Sheet width that minimises a weighted energy-delay product

A wider transistor sheet delivers more current, and it also adds to the capacitance that has to be charged. The first effect shortens the switching delay τ, and the second raises the switching energy E. We seek the sheet width W at which the product Eτ^m is least. The weight m is a fixed positive number that states how much delay counts against energy. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

The circuit is a chain of identical inverters. Each inverter is a complementary stacked pair: an n-type and a p-type transistor, one above the other, each with the same number of sheets of width W. A wire joins the output node of each stage to the input of the next. When W changes, it changes in every stage together.

P1. The supply voltage V is fixed, and the output node completes each swing between 0 and V. Gate length, sheet thickness, number of sheets and threshold voltages are fixed too.

P2. The node has a voltage-independent capacitance to ground, C = C_w + cW. The wire contributes C_w. The devices contribute cW, which includes the drains of the driving stage and the gates of the driven stage. The constants C_w and c are positive and independent of W.

P3. When the input of a stage crosses V/2, one transistor turns on and the other turns off. Until the output reaches V/2, the conducting transistor carries a constant current I = jW. The constant j is positive, independent of W and the same for both transistor types. The wire has no resistance.

P4. A transistor that is off carries no current, so all the charge drawn from the supply goes into C.

P5. The width W may take any positive value.

By convention, E is the energy drawn from the supply by one stage in one full cycle, that is, one rise and one fall of its output. The delay τ is the time from the input crossing V/2 to the output crossing V/2.

2. The energy of a cycle

Predict. The node rises from 0 to V. How much energy does the supply deliver, and does the answer depend on the size of the current?

Let v be the node voltage and i the instantaneous charging current. By P2 and P4, a time interval dt brings the charge i dt = C dv. The supply delivers this charge at the fixed voltage V, so the energy it gives up during the rise is

∫ V i dt = ∫₀^V V C dv = CV².

The current has dropped out. Of this energy, the capacitor stores ∫₀^V C v dv = CV²/2, and the other half is dissipated in the p-type transistor. During the fall, the n-type transistor connects the node to ground. The stored half is then dissipated, and the supply delivers nothing. The energy of the full cycle is therefore

E = (C_w + cW)V².   (1)

The energy grows linearly with W. As W tends to zero it approaches the energy needed to cycle the wire alone, which we call E₀ = C_w V².

3. The delay of a stage

Predict. The current is proportional to W. Can the delay be made as short as we please by widening the sheets?

To reach V/2 from either rail, the node has to gain or lose the charge CV/2. By P3 this charge flows at the constant rate jW. Dividing charge by current gives

τ = (C_w + cW)V/(2jW).   (2)

Now separate the two terms of the numerator:

τ = cV/(2j) + C_w V/(2jW).

The second term is the time spent on the wire, and it falls as 1/W. The first term is the time spent on the devices. It does not depend on W, because the device capacitance and the current grow in the same proportion. So the answer is no: the delay falls with increasing width but stays above the floor τ₀ = cV/(2j).

4. Reduction to one variable

Predict. Equations (1) and (2) contain C_w, c, j, V and W. Which single dimensionless combination fixes both E/E₀ and τ/τ₀?

It is the ratio of device capacitance to wire capacitance,

x = cW/C_w.

At fixed c and C_w, choosing x is the same as choosing W. Dividing (1) by E₀ and (2) by τ₀ gives

E/E₀ = 1 + x,   τ/τ₀ = 1 + 1/x.   (3)

The fractional excess of energy over its floor is x, and the fractional excess of delay over its floor is 1/x. Their product is 1, so halving either excess doubles the other. No width minimises both quantities, and the weight m has to decide between them.

Insert (3) into the product:

Eτ^m = E₀ τ₀^m f(x),

f(x) = (1 + x)(1 + 1/x)^m = (1 + x)^(1+m)/x^m.   (4)

The prefactor E₀τ₀^m is positive and independent of W, so it has no influence on the position of the minimum. For the same reason, counting energy per transition in place of per cycle, or multiplying it by a fixed switching probability, leaves the best width unchanged.

5. The minimum

Predict. How does f behave for very narrow and for very wide sheets? What does that imply in between?

For x → 0 the factor (1 + x)^(1+m) tends to 1, so f grows as x^(−m): the delay diverges while the energy stays finite. For x → ∞ we write f = x(1 + 1/x)^(1+m), which grows as x: the energy diverges while the delay stays finite. Since f is continuous and rises without limit at both ends, it has a minimum at some finite positive x.

To locate it, take the logarithm. The logarithm is an increasing function, so f and ln f are least at the same point. From (4),

ln f = (1 + m) ln(1 + x) − m ln x.

Predict. Differentiate this expression and put the result over a common denominator. What remains in the numerator?

Term by term,

d(ln f)/dx = (1 + m)/(1 + x) − m/x.

The common denominator is x(1 + x), and the numerator is

(1 + m)x − m(1 + x) = x + mx − m − mx = x − m.

Hence

d(ln f)/dx = (x − m)/[x(1 + x)].   (5)

The denominator is positive for every x > 0, so the slope has the sign of x − m. The product falls throughout 0 < x < m and rises throughout x > m. This proves that x = m is the single minimum, and that it is the global one. Restoring the definition of x gives the result:

cW_opt = mC_w,   that is,   W_opt = mC_w/c.   (6)

Under premises P1 to P5, and for any m > 0, the product Eτ^m is least when the device capacitance is m times the wire capacitance. For the ordinary energy-delay product, m = 1, the device and wire capacitances are equal at the optimum. For m < 1, which gives energy the greater weight, the devices carry less capacitance than the wire.

6. What the optimum trades

Predict. Widen the sheets by a small fraction. By what fractions do the energy and the delay change, and what is the ratio of the two changes?

A fractional change of W equals the same fractional change of x. Applying x d/dx to the logarithms of (3) gives

d(ln E)/d(ln W) = x/(1 + x),

d(ln τ)/d(ln W) = −1/(1 + x).   (7)

The first expression is the devices' share of the total capacitance. The second is minus the wire's share. Their ratio is

d(ln E)/d(ln τ) = −x.

Thus x is the price of speed: the fractional energy increase paid for each unit of fractional delay reduction. The weight m is the price we have agreed to accept, because the product is stationary when d(ln E) + m d(ln τ) = 0. While x < m, widening buys speed for less than the accepted price and lowers the product. Once x > m, it costs more than that price. The two prices meet at x = m, which is (6) again.

Predict. Suppose the wire capacitance is halved and the width is optimised afresh. What happens to the width, the energy and the delay?

Put x = m into (3) and (4):

E_opt = (1 + m)C_w V²,

τ_opt = (1 + 1/m)cV/(2j),   (8)

f(m) = (1 + m)^(1+m)/m^m.

For m = 1 the energy and the delay are each twice their floor, and f = 4.

By (6) and (8), halving C_w halves both the best width and the energy. The delay at the optimum is unchanged, since the total capacitance and the current have both been halved. Equation (6) also contains no j. Raising the current per unit width at fixed c and V therefore shortens the delay and leaves the best width where it was.

7. The cost of missing the optimum

Predict. Take m < 1. Which gives the larger product, a sheet twice as wide as W_opt or one half as wide?

Write W = rW_opt, so that x = mr. Define the penalty R as the product at this width divided by its minimum value. In the ratio f(mr)/f(m) the factor m^m cancels, leaving

R(r) = [(1 + mr)/(1 + m)]^(1+m)/r^m.   (9)

To compare equal factors of widening and narrowing, set u = ln r and g(u) = ln R. Then

g(u) = (1 + m) ln[(1 + mr)/(1 + m)] − mu,   with r = e^u.

A prime will denote d/du, which equals r d/dr. Differentiating once and then again gives

g′(u) = m(r − 1)/(1 + mr),

g″(u) = m(1 + m)r/(1 + mr)².   (10)

At the optimum, u = 0 and r = 1, so g = 0, g′ = 0 and g″ = m/(1 + m). The Taylor series therefore begins

ln R = m(ln r)²/[2(1 + m)] + terms of order (ln r)³.

A small error in width changes the product in second order, whereas by (7) it changes the energy and the delay separately in first order.

A bound for errors of any size follows from (1 + mr)² − 4mr = (1 − mr)² ≥ 0. This inequality says that mr/(1 + mr)² is at most 1/4, so (10) gives g″ ≤ (1 + m)/4. Integrating twice from u = 0, where g and g′ vanish, we obtain

ln R ≤ (1 + m)(ln r)²/8.   (11)

To decide between too wide and too narrow, form the difference D(u) = g(u) − g(−u). Both D and D′ vanish at u = 0. Replacing r by 1/r in (10) gives g″(−u) = m(1 + m)r/(r + m)². Subtract this from g″(u) and use the identity (r + m)² − (1 + mr)² = (1 − m²)(r² − 1):

D″(u) = m(1 + m)(1 − m²) r(r² − 1)/[(1 + mr)²(r + m)²].

For r > 1 this has the sign of 1 − m², and two integrations from u = 0 give D the same sign. For m < 1, a sheet too wide by a given factor therefore costs more than one too narrow by that factor. For m = 1 the two penalties are equal, and for m > 1 the narrow sheet costs more.

8. Restricted widths and sheet edges

Predict. Replace P5 by the condition that W must lie between a smallest and a largest allowed value. Which width is best if W_opt falls outside that interval?

By (5), the product decreases steadily as W approaches W_opt from either side. The best allowed width is then the end of the interval nearer to W_opt. If the allowed widths form a discrete set with members on both sides of W_opt, the same argument leaves two candidates, the nearest member on each side. Equation (9) decides between them.

Next, modify P2 and P3 to include the edges of the sheets. A sheet of thickness t with k gated edges has the gated perimeter 2W + kt. A gate that surrounds the sheet has k = 2. A forksheet, modelled as a sheet with one edge against an insulating wall, has k = 1. Assume that faces and edges carry the same current and the same capacitance per unit of perimeter. Allow also a device capacitance C_f ≥ 0 that is independent of the perimeter.

Predict. Does the minimisation have to be repeated, or will a change of variable do?

Define the effective width as half the gated perimeter, W_e = W + kt/2. The capacitance and the current become

C = (C_w + C_f) + cW_e,   I = jW_e.

These have the forms of P2 and P3, with W_e in place of W and C_w + C_f in place of C_w. Equation (6) then gives cW_e = m(C_w + C_f), or

W_opt = m(C_w + C_f)/c − kt/2.   (12)

This holds when its right side is positive. Otherwise the product rises with W at every positive width, and the narrowest allowed sheet is best.

The balance is thus between the capacitance that grows with the current and the capacitance that does not. At m = 1 the whole device capacitance is C_f + cW_e = C_w + 2C_f, so its equality with the wire capacitance requires C_f = 0.

9. Numerical illustration: low-power logic

Take the weight m = 0.5 and the wire load C_w = 0.5 fF. Begin with premises P1 to P5, which correspond to k = 0 and C_f = 0. The following are assumed parameters of a model inverter, and the results below belong to that model:

Supply voltage: V = 0.7 V
Sheets per transistor: N = 3
Gate capacitance per unit gated perimeter: c_g = 0.4 fF/µm
Drain capacitance per unit gated perimeter: c_d = 0.1 fF/µm
Drive current per unit gated perimeter: j_p = 0.4 mA/µm

Predict. How many sheet faces contribute to the node capacitance, and how many to the current?

Each transistor has N sheets with two faces each, so its gated perimeter is 2NW. The node carries the drains of two transistors and the gates of two more, while one transistor at a time supplies the current. Hence

c = 4N(c_g + c_d) = 6 fF/µm,

j = 2Nj_p = 2.40 mA/µm.

The floors are E₀ = 0.245 fJ and τ₀ = 0.875 ps.

Predict. Use (6) to find the best device capacitance and the best width. What share of the switched capacitance belongs to the devices?

The device capacitance should be mC_w = 0.250 fF. The total is then 0.750 fF, of which the devices hold one third. The width is

W_opt = mC_w/c = 41.7 nm.

The drive current at this width is 100 µA. Equation (8) gives E_opt = 0.3675 fJ and τ_opt = 2.625 ps. Evaluating (1) and (2) at this width and at three others gives:

r = 1/2: W = 20.8 nm, E = 0.3063 fJ, τ = 4.375 ps, R = 1.076
r = 1: W = 41.7 nm, E = 0.3675 fJ, τ = 2.625 ps, R = 1
r = 2: W = 83.3 nm, E = 0.4900 fJ, τ = 1.750 ps, R = 1.089
r = 4: W = 167 nm, E = 0.7350 fJ, τ = 1.312 ps, R = 1.414

Doubling the width raises the product by 8.9 percent, and halving it raises the product by 7.6 percent. The wide sheet costs more, as section 7 requires for m < 1, and both penalties lie below the bound of 9.4 percent from (11). Solving (9) numerically shows that the product stays within 5 percent of its minimum for widths from 23.8 nm to 70.7 nm.

Compared with the energy and the delay, the product changes little near the best width, as the plot shows for m = 0.5, C_w = 0.5 fF and c = 6 fF/µm. Each quantity is divided by its value at W_opt = 41.7 nm, so the three curves meet there, with the energy rising, the delay falling and the product at its minimum. The horizontal line lies 5 percent above that minimum, and the product crosses it at the two widths just found.

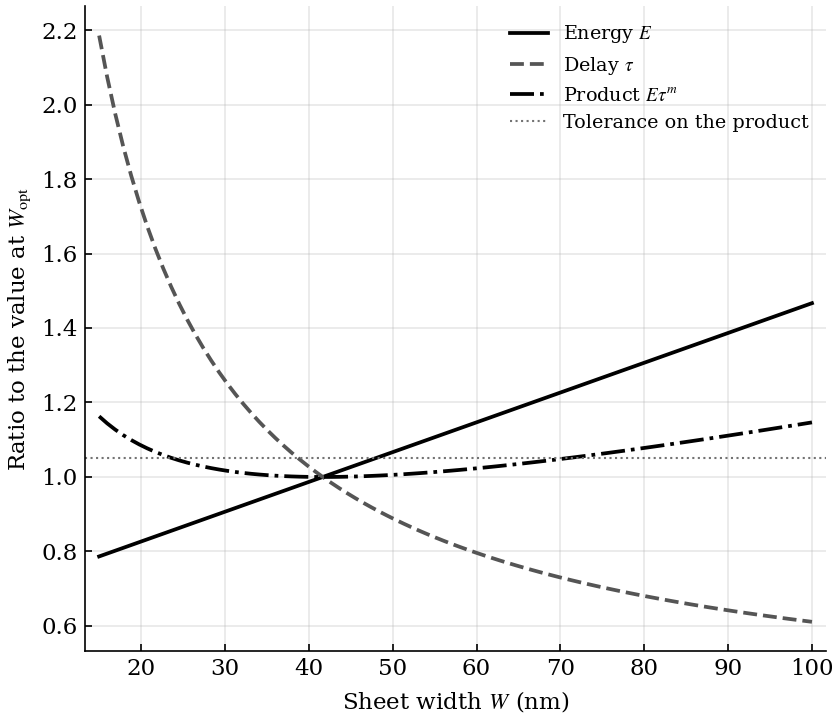

Predict. Which of the four widths is the optimum of the ordinary energy-delay product?

It is the one with r = 2, where cW = C_w. Compared with that design, the low-power optimum uses half the width and 25 percent less energy per cycle, and its delay is 50 percent longer.

Finally, count the edges, with an assumed sheet thickness t = 5 nm and C_f still zero. Equation (12) gives a best width of 39.2 nm for the forksheet and 36.7 nm for the fully surrounded sheet. In both cases the effective width remains 41.7 nm, so the energy and the delay keep their optimum values, and the devices again place 0.250 fF on the node beside the wire's 0.5 fF.